\section*{The classical Drude particle as an induced dipole}

A Drude particle is a point charge $q$ tied by a spring to the core of an atom or ion. This text derives its polarisability and energy, its difference from a point dipole, and the effect of temperature. It then applies the results to an anion beside a sodium ion in a model gate oxide.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The core is fixed at the origin. The particle has position $\mathbf u$ and charge $q$ of either sign. The spring is isotropic and harmonic with constant $k>0$.
\item A site of total charge $Z$ has core charge $Z-q$. The core and particle of one site interact through the spring alone. The charge $Z$ at the origin gives a monopole that does not depend on $\mathbf u$. What remains is the pair $-q$ at the origin and $+q$ at $\mathbf u$.
\item SI units are used. The polarisability $\alpha$ is defined by $\boldsymbol\mu=\alpha\mathbf E$, and its polarisability volume is $\alpha'=\alpha/(4\pi\varepsilon_0)$.
\item Motion is classical. Energies are counted from the unstretched spring, $\mathbf u=0$.
\end{enumerate}

\subsection*{Polarisability and energy in a uniform field}

In a uniform external field $\mathbf E$, the energy that depends on $\mathbf u$ is the spring energy minus the work done by the field:
\begin{equation}
W(\mathbf u)=\tfrac12 k|\mathbf u|^2-q\,\mathbf E\cdot\mathbf u .
\label{eq:W}
\end{equation}
Setting the gradient to zero gives $k\mathbf u=q\mathbf E$. The equilibrium displacement and dipole are therefore
\begin{equation}
\bar{\mathbf u}=\frac{q\mathbf E}{k},\qquad
\boldsymbol\mu=q\bar{\mathbf u}=\frac{q^2}{k}\mathbf E,
\qquad\text{so}\qquad \alpha=\frac{q^2}{k}.
\label{eq:alpha}
\end{equation}
The dipole points along $\mathbf E$ for either sign of $q$, because $q$ enters squared. Completing the square in \eqref{eq:W} gives
\begin{equation}
W(\mathbf u)=\tfrac12 k|\mathbf u-\bar{\mathbf u}|^2-\tfrac12\alpha E^2 .
\label{eq:square}
\end{equation}
The minimum energy is thus $-\tfrac12\alpha E^2$. It is the sum of $-\alpha E^2$ from the field and $+\tfrac12\alpha E^2$ stored in the spring.

\subsection*{Difference from a point dipole}

Let the $z$ axis lie along $\mathbf E$, and let $u=\alpha E/q$ be the signed displacement on it, with length $d=|u|$. At distance $r>d$ from the core and angle $\theta$ from the axis, the generating function of the Legendre polynomials gives
\begin{equation}
\frac{1}{|\mathbf r-u\hat{\mathbf z}|}=\sum_{l=0}^{\infty}\frac{u^l}{r^{l+1}}P_l(\cos\theta).
\end{equation}
The core charge $-q$ cancels the term $l=0$. With $qu=\alpha E$, the potential of the pair is
\begin{equation}
\phi=\frac{\alpha E}{4\pi\varepsilon_0 r^2}
\left[\cos\theta+\frac{u}{r}P_2(\cos\theta)+\frac{u^2}{r^2}P_3(\cos\theta)+\dots\right].
\label{eq:phi}
\end{equation}
The first term is the point dipole and the second is the quadrupole. On the axis their ratio has magnitude
\begin{equation}
\frac{d}{r}=\frac{\alpha E}{|q|\,r}.
\end{equation}

This quadrupole refers to an origin at the core. About the midpoint of the pair, the two charges contribute $q(u/2)^l[1-(-1)^l]$, which is zero for even $l$. The term of order $u/r$ then appears as a shift of the dipole's position by $u/2$.

Now let $|q|$ grow at fixed $\alpha$ and $E$, which requires $k=q^2/\alpha$ to grow as $q^2$. Since $|P_l|\le1$, all terms after the first in the bracket of \eqref{eq:phi} add up to at most $(d/r)/(1-d/r)$. This bound tends to zero with $d=\alpha E/|q|$, and the point dipole remains.

\subsection*{The field of a neighbouring ion}

An ion's field is not uniform, so the energy needs a separate calculation. Place a point charge $Q>0$ at $z=-R$. Its field at the core is $E=Q/(4\pi\varepsilon_0R^2)$, along $+z$. For a particle at $z$ on the axis,
\begin{equation}
W(z)=\tfrac12kz^2+\frac{qQ}{4\pi\varepsilon_0}\left(\frac1{R+z}-\frac1R\right).
\end{equation}
Define $s=z/R$ and $\eta=\alpha E/(qR)$, the signed displacement that a uniform field $E$ would cause, divided by $R$. Since $qE=k\eta R$,
\begin{equation}
\frac{W}{kR^2}=\frac{s^2}{2}+\eta\left(\frac1{1+s}-1\right),
\qquad
\frac{dW}{ds}=0\;\Rightarrow\; s(1+s)^2=\eta .
\label{eq:s}
\end{equation}
At such a point the curvature of the energy is $k(1+3s)/(1+s)$ along the axis and $k/(1+s)$ across it. Both are positive for $s>-\tfrac13$, so the point is then a local minimum. For negative $q$ this branch exists if $-\tfrac4{27}<\eta<0$, because $s(1+s)^2$ rises from $-\tfrac4{27}$ at $s=-\tfrac13$ to zero at $s=0$.

Inserting $\eta=s(1+s)^2$ into the energy gives $W=-\tfrac12kR^2s^2(1+2s)$. Since $\alpha E^2=kR^2\eta^2$,
\begin{equation}
W=-\tfrac12\alpha E^2\,\frac{1+2s}{(1+s)^4}
=-\tfrac12\alpha E^2\left[1-2\eta+O(\eta^2)\right].
\label{eq:Wion}
\end{equation}
The last step uses $s=\eta+O(\eta^2)$ from \eqref{eq:s}. The correction is of first order in $d/R$. It lowers the energy for negative $q$, which moves towards the positive ion into a stronger field. As $|q|$ grows at fixed $\alpha$, $\eta$ tends to zero and $W$ tends to $-\tfrac12\alpha E^2$.

\subsection*{Thermal motion}

Return to the uniform field and let the particle be in equilibrium at temperature $T$. The kinetic energy does not depend on position, so its factor cancels from averages over $\mathbf u$. By \eqref{eq:square}, the Boltzmann weight is a Gaussian centred at $\bar{\mathbf u}$:
\begin{equation}
p(\mathbf u)\propto\exp\!\left(-\frac{k|\mathbf u-\bar{\mathbf u}|^2}{2k_BT}\right).
\end{equation}
Each Cartesian component has variance $k_BT/k$. Multiplying the three variances by $q^2$ and adding the square of the mean dipole gives
\begin{equation}
\langle|\boldsymbol\mu|^2\rangle=\alpha^2E^2+3\frac{q^2}{k}k_BT
=\alpha^2E^2+3\alpha k_BT .
\label{eq:thermal}
\end{equation}

The mean dipole stays $\alpha\mathbf E$. The thermal term depends on $q$ and $k$ through $\alpha$ alone, so it survives the limit of large $|q|$ at fixed $\alpha$. Placing the particle at its energy minimum corresponds to $T\to0$ and removes this term.

The uniform field matters here. If $q$ and a point ion attract, the Boltzmann factor near the ion grows as $\exp(a/\rho)$ with $a>0$, where $\rho$ is their separation. Its volume integral diverges, so the energy of the previous section has no equilibrium average without a short-range repulsion.

\subsection*{Illustration: a sodium ion in a model gate oxide}

A Na$^+$ ion, treated as a fixed point charge $+e$, sits 2.8 Å from the core of an oxide anion. The fields of all other charges are left out. The anion has an assumed polarisability volume of 2 Å$^3$ and an assumed Drude charge $q=-2e$. The numbers below belong to this model.

The field at the core is 18.4 V/nm, and the spring constant is $k=q^2/\alpha=$ 28.8 eV/Å$^2$. A point dipole would have the moment $\alpha E=$ 1.23 D and the energy $-\tfrac12\alpha E^2=$ −234 meV.

For the Drude particle, \eqref{eq:s} is solved for $s$ and \eqref{eq:Wion} gives the energy. A second assumed charge, $-8e$ at the same $\alpha$, shows the approach to the point dipole:

\begin{center}
\begin{tabular}{lccc}
$q$ & $\eta$ & $s$ & $W$ (meV)\\
\hline
$-2e$ & −0.0456 & −0.0505 & −259\\
$-8e$ & −0.0114 & −0.0117 & −240
\end{tabular}
\end{center}

With the smaller charge, the energy is 10.6\% larger in magnitude than that of the point dipole. With the larger charge, the excess is 2.36\%.

The limit of large $|q|$ at fixed $\alpha$, in which $W$ tends to $-\tfrac12\alpha E^2$, is plotted for negative $q$, with the polarisability volume held at 2 Å$^3$ and the sodium ion at 2.8 Å. The energy of the Drude particle rises towards that of the point dipole as $|q|$ grows. The first-order form $-\tfrac12\alpha E^2(1-2\eta)$ follows it closely at large $|q|$ but gives too small a lowering at small $|q|$.

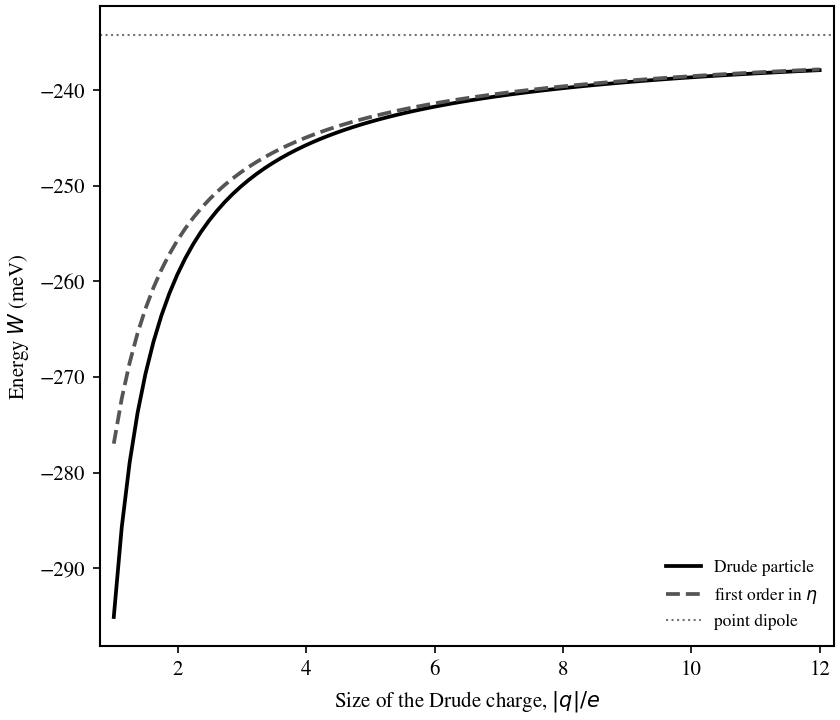

For the thermal part, the ion's field is replaced by a uniform field of the same strength $E$. At 300 K the root mean square thermal dipole is
\begin{equation}
\sqrt{3\alpha k_BT}=0.499\ \mathrm{D},
\end{equation}
which is 0.407 times the induced dipole $\alpha E$. This ratio is the same for both Drude charges, since they share one $\alpha$.